Dear colleague,

An oxide can rest on an alloy in equilibrium only if no metal in the alloy would take the oxygen away from it. For two immiscible oxides this requirement selects one of them at each alloy composition, except at a single composition where both can stay. Below I derive that crossover composition for a general alloy A-B with oxides $\mathrm{AO}_m$ and $\mathrm{BO}_n$, and then evaluate it for a Si-Ge film that can form $\mathrm{SiO_2}$ or $\mathrm{GeO_2}$.

## Premises and conventions

1. The temperature $T$ is uniform. Oxygen is an ideal gas with partial pressure $p$, and the standard pressure is $p^\circ=$ 1 bar. The pressure dependence of the condensed phases is left out.
2. The oxides are pure, stoichiometric and mutually insoluble, so each has activity 1. No other condensed oxide is admitted.
3. $G_A$ and $G_B$ are the standard Gibbs energies of formation of $\mathrm{AO}_m$ and $\mathrm{BO}_n$ at $T$, **per mole of metal atoms**, from the pure solid elements and $\mathrm{O_2}$ at $p^\circ$.
4. The activities $a_A$ and $a_B$ refer to the same pure solid elements. The mole fraction of B among the metal atoms of the alloy is $x$.
5. Strain and interface energies are left out.
6. Local equilibrium holds where alloy and oxide meet. There $x$ is the composition of the alloy next to the oxide, and $p$ is the oxygen pressure that corresponds to the local oxygen potential.

By "stable surface oxide" I mean the oxide that satisfies these conditions in contact with the alloy, while the other oxide has no tendency to form there.

## The oxygen pressure each oxide needs

Write the oxidation of A for one mole of metal:

$$\mathrm{A(alloy)}+\tfrac{m}{2}\,\mathrm{O_2}\rightarrow \mathrm{AO}_m .$$

The chemical potential of A lies $RT\ln a_A$ above that of pure A, and that of $\mathrm{O_2}$ lies $RT\ln(p/p^\circ)$ above its standard value. The reaction Gibbs energy is therefore

$$\Delta G = G_A-RT\ln a_A-\frac{m}{2}RT\ln\frac{p}{p^\circ}.$$

Setting it to zero gives the equilibrium pressure $p_A$ of $\mathrm{AO}_m$ on this alloy. The same steps for B give $p_B$:

$$\ln\frac{p_A}{p^\circ}=\frac{2}{m}\left(\frac{G_A}{RT}-\ln a_A\right),\qquad
\ln\frac{p_B}{p^\circ}=\frac{2}{n}\left(\frac{G_B}{RT}-\ln a_B\right).$$

The divisions by $m$ and $n$ put both reactions on the basis of equal amounts of oxygen, for which the two metals compete. Now define

$$\Phi=\frac{\ln a_B}{n}-\frac{\ln a_A}{m},\qquad
D=\frac{1}{RT}\left(\frac{G_B}{n}-\frac{G_A}{m}\right).$$

Subtracting the two logarithms gives

$$\ln\frac{p_B}{p_A}=2\,(D-\Phi).$$

Both oxides can touch the alloy in equilibrium if one local oxygen pressure serves both, $p_A=p_B$. This is the coexistence condition:

$$\boxed{\;\frac{\ln a_B}{n}-\frac{\ln a_A}{m}=\frac{1}{RT}\left(\frac{G_B}{n}-\frac{G_A}{m}\right)\;}$$

## Which oxide is stable on which side

Suppose $p_A<p_B$. With $\mathrm{AO}_m$ on the alloy, the local pressure is $p_A$. This is too low for $\mathrm{BO}_n$, so $\mathrm{AO}_m$ stays alone. If $\mathrm{BO}_n$ were there instead, the local pressure would be $p_B$, which is high enough to oxidise A. The contact would then react. Hence the oxide with the lower equilibrium pressure is the stable one.

The exchange reaction shows the same thing without any reference to the gas:

$$n\,\mathrm{AO}_m+m\,\mathrm{B(alloy)}\rightarrow m\,\mathrm{BO}_n+n\,\mathrm{A(alloy)} .$$

Each side holds $mn$ oxygen atoms per formula unit of reaction. The Gibbs energy is

$$\Delta G_{\rm ex}=mG_B-nG_A+nRT\ln a_A-mRT\ln a_B=mnRT\,(D-\Phi).$$

For $\Phi>D$ it is negative, and B reduces $\mathrm{AO}_m$. For $\Phi<D$ it is positive, and A reduces $\mathrm{BO}_n$.

## From activities to composition

The boxed condition fixes a combination of activities. To obtain a composition I take the alloy to be a regular solution with interaction energy $W$. For amounts $q_A$ and $q_B$, with $q=q_A+q_B$, its Gibbs energy relative to the pure elements is

$$G=RT\left(q_A\ln\frac{q_A}{q}+q_B\ln\frac{q_B}{q}\right)+W\frac{q_Aq_B}{q}.$$

Differentiate with respect to $q_A$ at fixed $q_B$. The first bracket contributes

$$RT\left(\ln\frac{q_A}{q}+1-\frac{q_A}{q}-\frac{q_B}{q}\right)=RT\ln\frac{q_A}{q},$$

and the last term contributes $W(q_B/q)^2$. The derivative is $RT\ln a_A$. Exchanging the labels gives $a_B$. With $w=W/RT$,

$$\ln a_A=\ln(1-x)+w x^2,\qquad \ln a_B=\ln x+w(1-x)^2 .$$

The crossover composition $x^*$ is thus the root of

$$\Phi(x)=\frac{\ln x+w(1-x)^2}{n}-\frac{\ln(1-x)+w x^2}{m}=D .$$

**There is exactly one root if $w<2$.** The derivatives of the activities are

$$\frac{d\ln a_B}{dx}=(1-x)\,S,\qquad \frac{d\ln a_A}{dx}=-x\,S,\qquad S=\frac{1}{x(1-x)}-2w,$$

so that

$$\frac{d\Phi}{dx}=\left(\frac{1-x}{n}+\frac{x}{m}\right)S .$$

Since $x(1-x)\le 1/4$, we have $S\ge 4-2w$, which is positive for $w<2$. The factor $S$ is also the second derivative of the molar mixing energy divided by $RT$, so the same condition keeps the alloy from separating into two phases. Finally, $\Phi\to-\infty$ as $x\to0$ and $\Phi\to+\infty$ as $x\to1$. A continuous, rising function with these limits takes the value $D$ once.

The assignment follows:

- For $x<x^*$, $\mathrm{AO}_m$ is the stable surface oxide.
- For $x=x^*$, both oxides coexist on the alloy.
- For $x>x^*$, $\mathrm{BO}_n$ is the stable surface oxide.

If a homogeneous film starts at $x<x^*$ and oxidises slowly enough to stay homogeneous, A alone leaves the alloy and $x$ rises towards $x^*$. Once there, both oxides grow. The alloy then keeps its composition by losing B and A in the ratio $x^*:(1-x^*)$.

## The Si-Ge case

Let A be Si and B be Ge, with $m=n=2$. It is convenient to use the silicon fraction $y=1-x$. Multiplying the root equation by 2 gives

$$\ln\frac{1-y}{y}-w(1-2y)=\Delta,\qquad
\Delta=\frac{G_{\rm GeO_2}-G_{\rm SiO_2}}{RT}.$$

Here the terms in $w$ combine through $y^2-(1-y)^2=-(1-2y)$. Solving for the factor $y$ in the logarithm, we find at the crossover

$$y^*=e^{-\Delta-w}\,(1-y^*)\,e^{2wy^*}.$$

At fixed $w<2$, $y^*$ tends to zero as $\Delta$ grows, because the left side of the root equation diverges upwards only at $y\to0$. The last two factors then tend to 1, and

$$y^*\simeq e^{-\Delta-w}=\exp\left[-\frac{G_{\rm GeO_2}-G_{\rm SiO_2}+W}{RT}\right].$$

A positive $W$ raises the activity of dilute silicon and so lowers the silicon fraction at which $\mathrm{SiO_2}$ takes over.

## Numerical illustration

Take a model Si-Ge film at 1000 K with a germanium fraction of 0.3. I use these assumed parameters:

| Assumed parameter | Value |
|---|---|
| $G_{\rm SiO_2}$, per mole of Si | −730 kJ/mol |
| $G_{\rm GeO_2}$, per mole of Ge | −380 kJ/mol |
| $W$ | 4 kJ/mol |
| Atom density of the film | 4.4 × 10²² cm⁻³ |

All results below belong to this model. They give $RT=$ 8.31 kJ/mol, $\Delta=$ 42.1 and $w=$ 0.481. As $w<2$, there is one crossover.

**The film as deposited.** The equilibrium oxygen pressures follow from the activities at the stated composition:

- for $\mathrm{SiO_2}$: 1.01 × 10⁻³⁸ bar;
- for $\mathrm{GeO_2}$: 3.73 × 10⁻²⁰ bar.

The first is the lower one, so $\mathrm{SiO_2}$ is the stable surface oxide. The reaction of $\mathrm{GeO_2}$ with silicon from the film, giving $\mathrm{SiO_2}$ and germanium in the film, has a Gibbs energy of −355 kJ per mole of oxide. Local oxygen pressures between the two values oxidise silicon from this alloy but not germanium.

**The crossover.** Equating the two pressures numerically, with the full regular-solution activities, gives

$y^*=$ 3.23 × 10⁻¹⁹

for the silicon fraction. The dilute formula agrees with this root to within one part in a million. The common oxygen pressure at the crossover is 1.42 × 10⁻²⁰ bar.

The equilibrium oxygen pressure of $\mathrm{SiO_2}$ is compared with that of $\mathrm{GeO_2}$ in the figure, as a function of the silicon fraction $y$ at 1000 K and with the assumed energies of the table. The $\mathrm{SiO_2}$ pressure falls steeply as $y$ rises, while the $\mathrm{GeO_2}$ pressure hardly changes on this scale. The curves cross at $y^*$, and everywhere to the right of it $\mathrm{SiO_2}$ has the lower pressure and is the stable surface oxide.

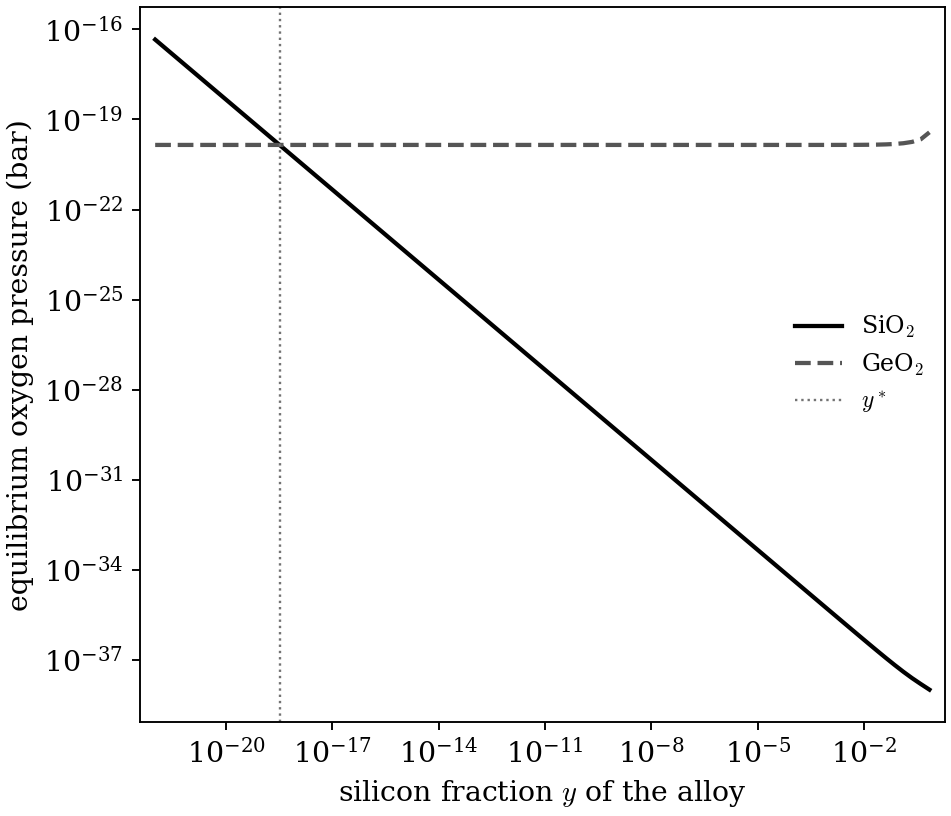

To see what such a fraction means, consider a coupon of 1 cm by 1 cm with a film 50 nm thick. It contains 2.20 × 10¹⁷ atoms. At the crossover composition the mean number of silicon atoms in the whole film would be 0.0711, which is less than one. A film of this size with even a single silicon atom therefore has a mean silicon fraction above $y^*$.

**Sensitivity to the inputs.** In the dilute formula, $y^*$ changes by a factor of ten when $G_{\rm GeO_2}-G_{\rm SiO_2}+W$ changes by $RT\ln 10=$ 19.1 kJ/mol. The root equation can also be read backwards. For a crossover at a silicon fraction of 0.01, the difference between the two formation energies would have to be 34.3 kJ/mol, compared with the assumed 350 kJ/mol.

For your interface analysis this gives a definite criterion. If you find $\mathrm{GeO_2}$ in contact with an alloy whose local silicon fraction exceeds $y^*$, that contact is not the equilibrium described here: either silicon has not had the chance to reduce the oxide, or another of the listed premises, or an assumed parameter, does not apply to your film.